Dear colleague,

In steady growth, the split of the by-product HL between your two pulses fixes the mean number of ligands lost as HL per metal atom in the metal half-cycle. Together with the number of ligands that fit on the surface, it gives the growth per cycle. For a precursor ML$_n$ and water, the result derived below is

$$x=nf,\qquad c_M=\frac{c_{L,\max}}{n(1-f)} .$$

Here $f$ is the fraction of a cycle's HL that appears in the metal half-cycle, $x$ is the mean number of ligands lost as HL per metal atom in that half-cycle, and $c_M$ is the number of metal atoms deposited per area and cycle. The largest areal density of ligands that the surface can hold is $c_{L,\max}$.

## Conventions and premises

All amounts are numbers per area of a flat film. Each half-cycle includes the purge that follows its pulse, so molecules that adsorb and then leave intact cancel from the count. I use these premises:

1. **Metal.** Metal arrives as ML$_n$ in the metal half-cycle, and what remains after the purge stays in the film.
2. **Ligands.** Ligands arrive with the metal and leave as HL. None decompose or become buried. A ligand that moves from its metal atom to a neighbouring surface atom still counts as a surface ligand.
3. **Hydrogen.** Hydrogen arrives as water in the water half-cycle. Each HL formed in the metal half-cycle takes its hydrogen from one surface OH group, and no water leaves the surface in that half-cycle.
4. **Steady growth.** The surface inventories of ligands and of hydrogen return to the same values after each full cycle.
5. **Steric saturation.** The metal pulse ends its uptake when the surface ligand density reaches $c_{L,\max}$.
6. **Complete water reaction.** No ligands remain after the water half-cycle.

I bring in premise 6 at the end of the ligand count, so that you can see what it does.

## Counting ligands through one cycle

Let $r$ be the ligand density just before the metal pulse, $\ell$ the density just after the metal half-cycle, and $r'$ the density after the water half-cycle. Let $g_M$ and $g_W$ be the amounts of HL released in the metal and water half-cycles.

The metal half-cycle brings in $n c_M$ ligands and removes $g_M$ of them:

$$\ell-r=n c_M-g_M. \tag{1}$$

The water half-cycle brings in no ligands and removes $g_W$:

$$r'-\ell=-g_W. \tag{2}$$

Adding the two equations eliminates $\ell$:

$$g_M+g_W=n c_M-(r'-r). \tag{3}$$

The split is defined by

$$f=\frac{g_M}{g_M+g_W}, \tag{4}$$

so equation (3) gives the mean loss per metal atom as

$$x=\frac{g_M}{c_M}=f\left[n-\frac{r'-r}{c_M}\right]. \tag{5}$$

This is where steady growth enters. Premise 4 sets $r'=r$, and therefore

$$g_M+g_W=n c_M,\qquad x=nf. \tag{6}$$

In a cycle that leaves the surface with more ligands than it had before, $r'>r$, and equation (5) gives a loss smaller than $nf$.

The number $x$ is a mean over metal atoms. If $p_j$ is the fraction of them that lose $j$ ligands as HL, then $x=\sum_j j\,p_j$. As an example, let each ligand be lost as HL independently with probability $f$. The binomial distribution then gives

$$\sum_{j=0}^{n} j\binom{n}{j}f^j(1-f)^{n-j}=nf, \tag{7}$$

in agreement with equation (6). For $n=2$ the split fixes the sum $p_1+2p_2=2f$, and it leaves the separate values of $p_1$ and $p_2$ open.

## Adding the steric limit

With $g_M=nfc_M$, equation (1) becomes

$$\ell=r+n(1-f)c_M. \tag{8}$$

The factor $n(1-f)=n-x$ is the mean number of ligands that each new metal atom leaves on the surface. Premise 5 sets $\ell=c_{L,\max}$, so

$$c_M=\frac{c_{L,\max}-r}{n(1-f)}. \tag{9}$$

Ligands left over from the previous cycle thus take up room that new ones would need. Premise 6 sets $r=0$ and gives

$$\boxed{c_M=\frac{c_{L,\max}}{n(1-f)}}. \tag{10}$$

The denominator cannot vanish under these premises. Equation (2) with $r'=r=0$ gives $g_W=c_{L,\max}>0$, and equation (4) then gives $f<1$.

## What the hydroxyl groups do

Equation (10) may look as if a larger $f$ makes more room for ligands. The room is fixed, and the number of ligands removed during the metal pulse changes. To see this, put $r=0$ and $\ell=c_{L,\max}$ into equation (1):

$$c_M=\frac{c_{L,\max}+g_M}{n}. \tag{11}$$

The first term counts ligands that stay through the metal half-cycle, and the second counts those that leave during it. Since $g_W=c_{L,\max}$, equation (4) also gives

$$g_M=\frac{f}{1-f}\,c_{L,\max}. \tag{12}$$

By premise 3, each of these $g_M$ molecules uses one surface OH group. The density $c_{OH}$ of OH groups before the metal pulse must therefore satisfy

$$c_{OH}\ge\frac{f}{1-f}\,c_{L,\max}. \tag{13}$$

If all OH groups react, equality holds, and equation (11) becomes $c_M=(c_{L,\max}+c_{OH})/n$. At fixed $c_{L,\max}$, a surface with more reacting OH groups then has both a larger $f$ and a larger uptake.

If no HL appears in the metal half-cycle, $f=0$ and $c_M=c_{L,\max}/n$. All the ligands then stay on the surface until the water pulse.

## From your detector to the split

Let the HL signal $S(t)$, after background subtraction, be proportional to the rate at which HL reaches the detector. Let the proportionality factor be the same in both half-cycles, and let each integration window contain the full response. The integrated signals are then

$$A_M=\kappa g_M,\qquad A_W=\kappa g_W, \tag{14}$$

with one common factor $\kappa$. This factor cancels in the split:

$$f=\frac{A_M}{A_M+A_W},\qquad 1-f=\frac{A_W}{A_M+A_W}. \tag{15}$$

The two peaks may have different shapes and decay times, because their areas alone enter. Substitution into equation (10) gives the uptake directly from the two areas:

$$c_M=\frac{c_{L,\max}}{n}\left(1+\frac{A_M}{A_W}\right). \tag{16}$$

An error in the split carries over as follows. Taking the logarithm of equation (10) and differentiating at fixed $c_{L,\max}$ gives, to first order,

$$\frac{\delta c_M}{c_M}=\frac{\delta f}{1-f}. \tag{17}$$

The same absolute error in $f$ thus produces a larger relative error in $c_M$ when $f$ is larger.

## A value for the ligand capacity

The split contains no absolute length, so $c_{L,\max}$ needs a separate model. I represent each ligand by a hard disc of diameter $d$ lying on the flat surface. By Thue's theorem, the densest packing of equal discs in a plane is hexagonal. Its primitive cell is spanned by $(d,0)$ and $(d/2,\sqrt3\,d/2)$, has area $\sqrt3\,d^2/2$, and contains one disc. Hence

$$c_{L,\max}=\frac{2}{\sqrt3\,d^2}. \tag{18}$$

I take the saturated surface to reach this density. At fixed $f$, equations (10) and (18) give $c_M\propto d^{-2}$, so a small relative error in $d$ enters the uptake with the factor $-2$.

## A mass check on the same split

A microbalance gives a second route to $f$, one that needs neither $\kappa$ nor $c_{L,\max}$. First we need the oxygen uptake. Let $w$ be the net number of water molecules taken up per area and cycle, that is, those that enter minus those that leave as water. They bring in $2w$ hydrogen atoms. Each HL removes one hydrogen atom besides its ligand. The hydrogen inventory repeats, so

$$2w=g_M+g_W=n c_M,\qquad w=\frac{n}{2}c_M. \tag{19}$$

Each metal atom is therefore accompanied by $n/2$ oxygen atoms, and the deposited composition is MO$_{n/2}$.

Let $m_M$, $m_L$, $m_O$ and $m_{HL}$ be the masses of a metal atom, a ligand, an oxygen atom and an HL molecule. The mass gains per area in the metal half-cycle and in the full cycle are

$$\Delta m_1=c_M\left(m_M+n m_L-nf\,m_{HL}\right),\qquad \Delta m=c_M\left(m_M+\frac n2 m_O\right). \tag{20}$$

Their ratio $q=\Delta m_1/\Delta m$ does not contain $c_M$. Solving it for the split gives

$$f=\frac{m_M+n m_L-q\left(m_M+\tfrac n2 m_O\right)}{n\,m_{HL}}. \tag{21}$$

If the values from equations (15) and (21) differ by more than their reading errors, at least one premise or calibration does not hold in that run.

## Illustration: the ethane split in diethylzinc and water growth

For Zn(C$_2$H$_5$)$_2$ we have $n=2$, L is the ethyl group, and HL is ethane. The readings here are made up for the exercise: the integrated ethane signals are $A_M=$ 42 and $A_W=$ 58 in the same arbitrary unit. The model further uses an assumed ligand diameter $d=$ 0.4 nm and an assumed density of $\rho_M=$ 40 zinc atoms per nm³ in the film. The lengths and densities below are therefore results of this model.

Equation (15) gives $f=$ 0.420, so each zinc atom loses on average $x=$ 0.840 ethyl groups as ethane in the diethylzinc half-cycle and leaves 1.16 on the surface. Equation (18) gives a capacity of 7.22 ethyl groups per nm². Dividing the capacity by the number left on the surface per zinc atom gives

$$c_M=\frac{c_{L,\max}}{2(1-f)}=6.22\ \mathrm{nm^{-2}} .$$

A film of uniform zinc density $\rho_M$ grows by the thickness $c_M/\rho_M$ in each cycle. The full account is:

| Quantity per cycle | Relation | Value |
|---|---|---|
| Zinc deposited | $c_M$ | 6.22 nm⁻² |
| Ethane in the diethylzinc half-cycle | $2f c_M$ | 5.23 nm⁻² |
| Ethane in the water half-cycle | $2(1-f)c_M$ | 7.22 nm⁻² |
| Thickness added | $c_M/\rho_M$ | 0.156 nm |

The third row equals the ligand capacity, as premises 5 and 6 require. By equation (13), the second row is also the smallest density of OH groups that the surface must offer before the diethylzinc pulse.

The plot below shows how these three amounts depend on the split $f$, with $n=2$ and the ligand diameter held at $d=$ 0.4 nm. The ethane released in the water half-cycle stays at the ligand capacity, while the zinc uptake and the ethane released in the diethylzinc half-cycle rise ever more steeply with $f$. All three curves meet at $f=1/2$, where each zinc atom loses on average one ethyl group in each half-cycle.

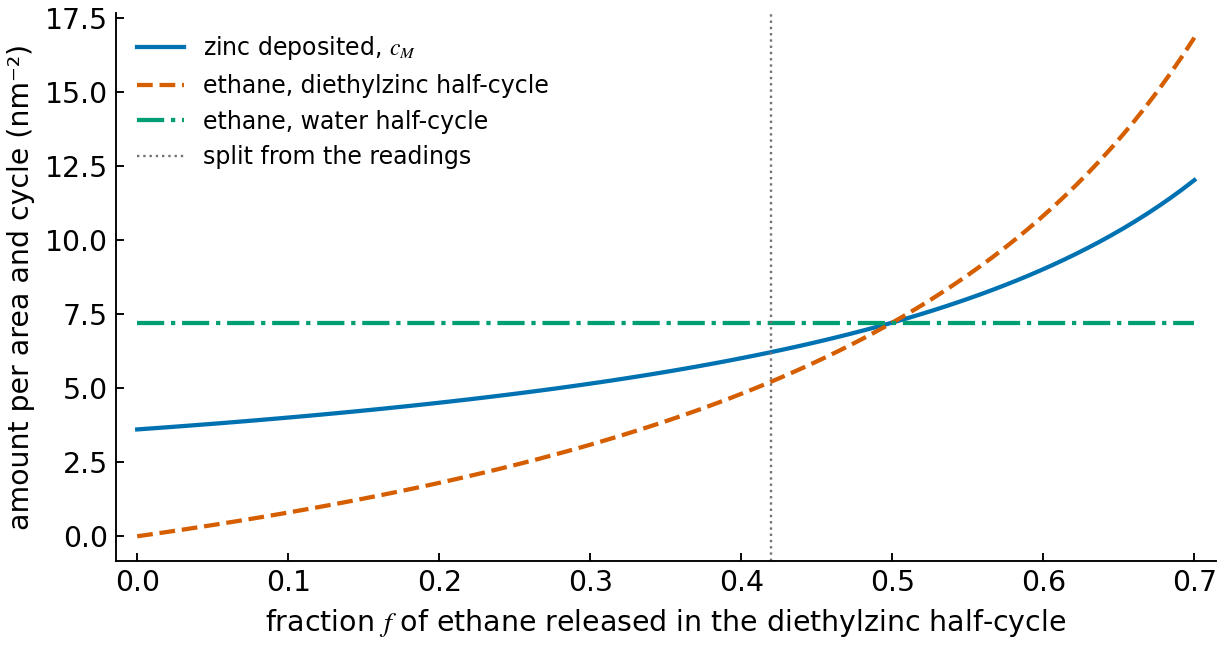

Suppose that the split is uncertain by ±0.02. Equation (17) then gives a relative uncertainty of 3.45 percent in $c_M$. Direct evaluation of equation (10) at the two ends of the interval gives 6.01 and 6.44 nm⁻².

For the microbalance, equation (20) predicts $q=$ 1.21. This ratio exceeds one, so the model film gains mass in the diethylzinc half-cycle and loses part of that gain in the water half-cycle.